Composition of a SiGe deposit from the equilibrium mass balance

1. System, conventions and result

SiCl4 and GeCl4 are fed in H2 with added HCl at 1000 °C and a total pressure of 1 atm. The gas comes to equilibrium with a solid alloy Si(1−x)Ge(x), where x is the atomic fraction of Ge. The pressures p_HCl and p_H2 are those of the equilibrated gas and are held fixed.

Gas amounts are expressed as pressures. If V is the volume of equilibrated gas and n an amount in moles, the matching pressure is nRT/V. With this convention:

S and G are the amounts of Si and Ge fed, times RT/V.
S0 and G0 are the total pressures of Si-bearing and Ge-bearing gas species over pure solid Si and pure solid Ge, at the same T, p_HCl and p_H2.
D is the amount of alloy atoms deposited, times RT/V.

Because S and G refer to the volume of the equilibrated gas, a change in the number of gas molecules during reaction needs no further correction. If a flow reactor has inlet partial pressure S_in, total molar inlet flow N_in and total molar outlet flow N_out, then S = S_in N_in/N_out at equal total pressure. The same factor applies to G.

Every gas species that carries Si or Ge is taken to hold one such atom. The alloy is a single, uniform, ideal solid solution, so the activities are a_Si = 1−x and a_Ge = x. The reference states are the pure solids at temperature T, whether or not the pure solid is the stable phase there.

For S, G, S0, G0 > 0 and D > 0 the composition obeys

(S0 − G0)x² + (G + S − S0 + G0)x − G = 0.   (1)

2. First derivation: mass action and an atom balance in a flow reactor

Let species i be SiH_hCl_c, with h and c depending on i. It forms from the solid by

Si(s) + c HCl ⇌ SiH_hCl_c + ((c − h)/2) H2.

A negative coefficient of H2 means that H2 is consumed. With standard pressure p° and equilibrium constant K_i, mass action gives

p_i = a_Si S_i0,
S_i0 = p° K_i (p_HCl/p°)^c (p_H2/p°)^(−(c−h)/2).

At fixed T, p_HCl and p_H2 the factor S_i0 is a constant. Setting a_Si = 1 shows that it is the pressure of species i over pure solid Si. Summing over the species gives

p_Si = Σ p_i = (1−x) Σ S_i0 = (1−x)S0.   (2)

The same steps for the Ge species give

p_Ge = xG0.   (3)

Each molecule holds one Si or Ge atom, so p_Si and p_Ge also count the atoms that remain in the gas.

Now consider steady flow. Per volume V of exit gas, the Si fed is S and the Si carried out is (1−x)S0. The Ge fed is G and the Ge carried out is xG0. The differences are deposited:

Si deposited = S − (1−x)S0,
Ge deposited = G − xG0.

Their sum is D:

D = S + G − (1−x)S0 − xG0.   (4)

The deposit has the uniform composition x, so the Ge deposited is xD. Hence

x[S + G − (1−x)S0 − xG0] = G − xG0.

Expanding the left side gives

(S + G − S0)x + (S0 − G0)x² = G − xG0.

Moving both terms on the right to the left gives equation (1).

3. Second derivation: minimum of a thermodynamic potential

Take a closed vessel of gas volume V that holds fixed amounts of Si and Ge. It exchanges H2 and HCl with reservoirs, which fix the chemical potentials of the elements H and Cl:

μ_H = μ_H2/2,   μ_Cl = μ_HCl − μ_H2/2.

At fixed T, V, Si content, Ge content, μ_H and μ_Cl, equilibrium is the minimum of

Φ = F − μ_H N_H − μ_Cl N_Cl,

where F is the Helmholtz energy and N_H and N_Cl are the amounts of H and Cl in the vessel. The volume of the solid is set to zero.

Step 1: the gas terms. An ideal gas has F = Σ n_i(μ_i − RT). The molecules H2 and HCl therefore contribute −(p_H2 + p_HCl)V to Φ, which is constant. A Si species contributes

n_i(μ_i − cμ_Cl − hμ_H − RT),   μ_i = μ_i° + RT ln(p_i/p°).

Let S_i0 be its pressure over pure solid Si, whose molar chemical potential is μ_Si°. Equilibrium with the pure solid means

μ_i° + RT ln(S_i0/p°) − cμ_Cl − hμ_H = μ_Si°.

Subtracting this reference condition turns the contribution into

n_i[μ_Si° + RT ln(p_i/S_i0) − RT].

Step 2: the distribution among species. Let the total pressure of Si species be P. The part of Φ/V that depends on their distribution is Σ p_i[ln(p_i/S_i0) − 1], to be minimised at Σ p_i = P. A Lagrange multiplier makes ln(p_i/S_i0) equal for all i, so p_i = P S_i0/S0. The sum is convex in the p_i, so this is its minimum, and its value is

P[ln(P/S0) − 1].

The Ge species give the same form with G0.

Step 3: the solid. Let s and g be the deposited Si and Ge in pressure units. The gas retains S − s and G − g. Ideal mixing adds RT ln(1−x) per mole of Si and RT ln x per mole of Ge, with x = g/(s+g). The terms in μ_Si° and μ_Ge° multiply the fixed total amounts of Si and Ge and are constant. Apart from constants, Φ/V is thus

φ(s,g) = (S−s)[ln((S−s)/S0) − 1] + (G−g)[ln((G−g)/G0) − 1]
       + s ln[s/(s+g)] + g ln[g/(s+g)].   (5)

Step 4: the minimum. In the derivative of the mixing terms with respect to s, the terms without a logarithm are 1 − s/(s+g) − g/(s+g) = 0. Therefore

∂φ/∂s = ln[s/(s+g)] − ln[(S−s)/S0] = 0,
∂φ/∂g = ln[g/(s+g)] − ln[(G−g)/G0] = 0.

With s = (1−x)D and g = xD these conditions become

S − (1−x)D = (1−x)S0,   G − xD = xG0,

or

S/(1−x) = S0 + D,   G/x = G0 + D.   (6)

Subtracting the first equation from the second eliminates D:

G/x − S/(1−x) = G0 − S0.

Multiplication by x(1−x) gives

G(1−x) − Sx = (G0 − S0)x(1−x).   (7)

Expanding and collecting powers of x reproduces equation (1).

The stationary point is a minimum. For changes δs and δg the second-order form of φ is

(δs)²/(S−s) + (δg)²/(G−g) + (g δs − s δg)²/[sg(s+g)],

which is positive unless both changes vanish. Hence φ is strictly convex for 0 < s < S and 0 < g < G, and a stationary point there is the unique minimum.

4. The physical root and the condition for deposition

Write A = S0 − G0 and B = G + S − S0 + G0, and let f(x) be the left side of equation (1). Then f(0) = −G < 0 and f(1) = S > 0. A polynomial of degree at most two that changes sign between the ends has one root between them, and f crosses zero there with positive slope. At a root the slope 2Ax + B has magnitude √(B² + 4AG), so at the physical root

2Ax + B = √(B² + 4AG).

Equation (1) also gives x(2Ax + 2B) = 2G. Combining the two,

x = 2G/[B + √(B² + 4AG)].   (8)

This form holds for either sign of A and for A = 0, where it gives x = G/(S+G).

A root between 0 and 1 does not by itself prove that solid forms. Since the two atomic fractions add to one, equations (6) require

G/(G0 + D) + S/(S0 + D) = 1.   (9)

For D ≥ 0 the left side falls steadily from G/G0 + S/S0 towards zero. A positive D therefore exists if and only if

S/S0 + G/G0 > 1.   (10)

At the threshold D = 0 the composition is x = G/G0.

Equation (7) also compares the solid with the feed. With the feed fraction y = G/(S+G),

x − y = (S0 − G0)x(1−x)/(S+G).   (11)

The solid is richer in Ge than the feed if S0 > G0, and poorer if S0 < G0. Since x(1−x) ≤ 1/4, the difference |x − y| is at most |S0 − G0|/[4(S+G)].

5. Worked model case

The equilibrated gas at 1000 °C and 1 atm has p_HCl = 2000 Pa. The feeds are S = 500 Pa and G = 50 Pa in the convention of section 1. The following species pressures over the pure solids, at the p_HCl and p_H2 of this state, are assumed parameters of a model:

Over Si: SiCl4 50 Pa, SiHCl3 100 Pa, SiCl2 100 Pa.
Over Ge: GeCl4 1 Pa, GeCl2 50 Pa.

They add to S0 = 250 Pa and G0 = 51 Pa. The sum in condition (10) is 2.98, so the alloy deposits. Equation (8) gives

x = 0.1325,

against a feed fraction y = 0.09091. The solid is enriched in Ge, as equation (11) requires for S0 > G0. Equation (6) gives D = 326 Pa, or 0.0308 mol of alloy atoms per m³ of exit gas. These results belong to the model, since they rest on the assumed pressures.

How does the Ge fraction of the deposit change when both feeds are scaled together? The plot shows x from equation (8) against S + G, starting just above the deposition threshold of 185 Pa, with the feed fraction held at y = 0.09091 and with S0 = 250 Pa and G0 = 51 Pa. The deposit is richest in Ge near the threshold, and its composition falls towards that of the feed as the total feed grows.

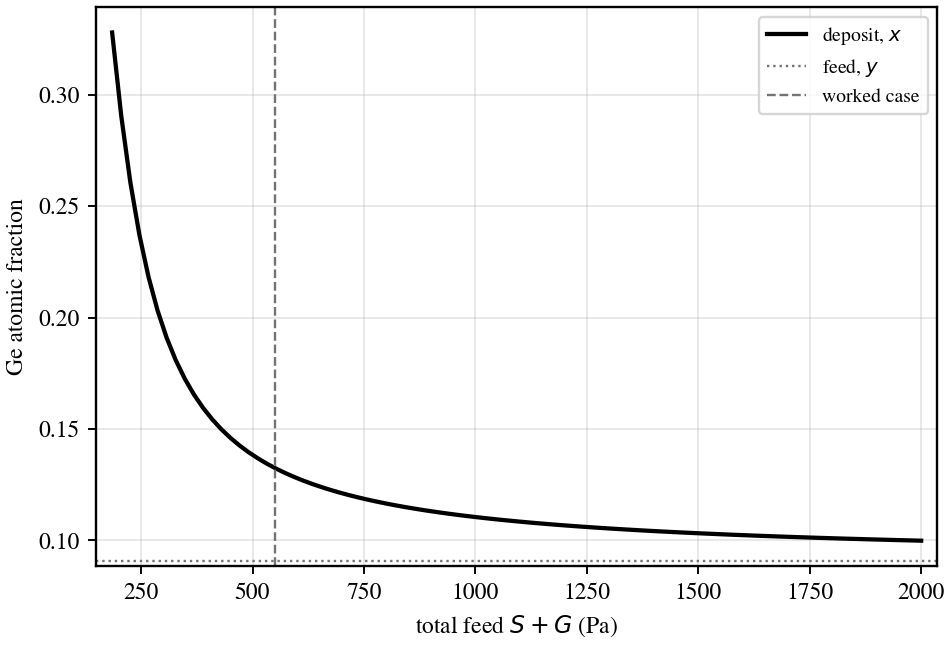

The chlorine balance fixes the HCl that must be fed to hold the stated p_HCl. In the same pressure units, with S_i0 and G_j0 written as the names of the species,

HCl fed = p_HCl + (1−x)(4 SiCl4 + 3 SiHCl3 + 2 SiCl2) + x(4 GeCl4 + 2 GeCl2) − 4(S+G).

The result is 421 Pa. It is positive, so HCl is added to the feed. The total pressure leaves p_H2 = 99101 Pa in the exit gas. The hydrogen balance is

H2 fed = p_H2 + [p_HCl − HCl fed + (1−x) SiHCl3]/2.

The four feeds then add to 100905 Pa in units based on the exit volume, so N_in/N_out = 0.9959. The corresponding inlet partial pressures at 1 atm are 502.1 Pa of SiCl4 and 50.21 Pa of GeCl4.

6. What each route assumes

Both routes use an ideal gas, monomeric Si and Ge species, an ideal and uniform solid solution, and fixed T, p_HCl and p_H2. Both conserve Si and Ge between the feed, the gas and this one deposit. No strain or surface energy enters the activities.

The first route further assumes:

• Steady flow, with the exit gas in equilibrium with the alloy being deposited.
• Mass action for each formation reaction, with activities 1−x and x.
• A deposit whose composition equals the ratio in which the atoms leave the gas.

The monomer condition enters twice. It makes each pressure proportional to the first power of an activity, and it makes pressure equal to the atom count. A species with two Si atoms would have a pressure proportional to (1−x)² and would count twice in the balance, so equation (2) would no longer be linear in 1−x.

The second route further assumes:

• A closed vessel for Si and Ge, open to reservoirs of H2 and HCl.
• Full relaxation to the minimum of Φ, including exchange of atoms throughout the solid.
• Zero enthalpy of mixing, the ideal entropy of mixing, and zero volume of the solid.

Here mass action for the alloy is a consequence of the minimum. Equilibrium with the pure solids serves to define S_i0 and G_j0.

The reference state matters in both routes. If the Ge pressure is known over liquid Ge as G_liq, it must be converted to the solid reference. At fixed p_HCl and p_H2 each monomer pressure is proportional to exp(μ_Ge/RT), so

G0 = G_liq exp{[μ_Ge°(s) − μ_Ge°(l)]/(RT)},

where s and l denote the pure solid and the pure liquid at T. With this G0, equation (1) keeps its form.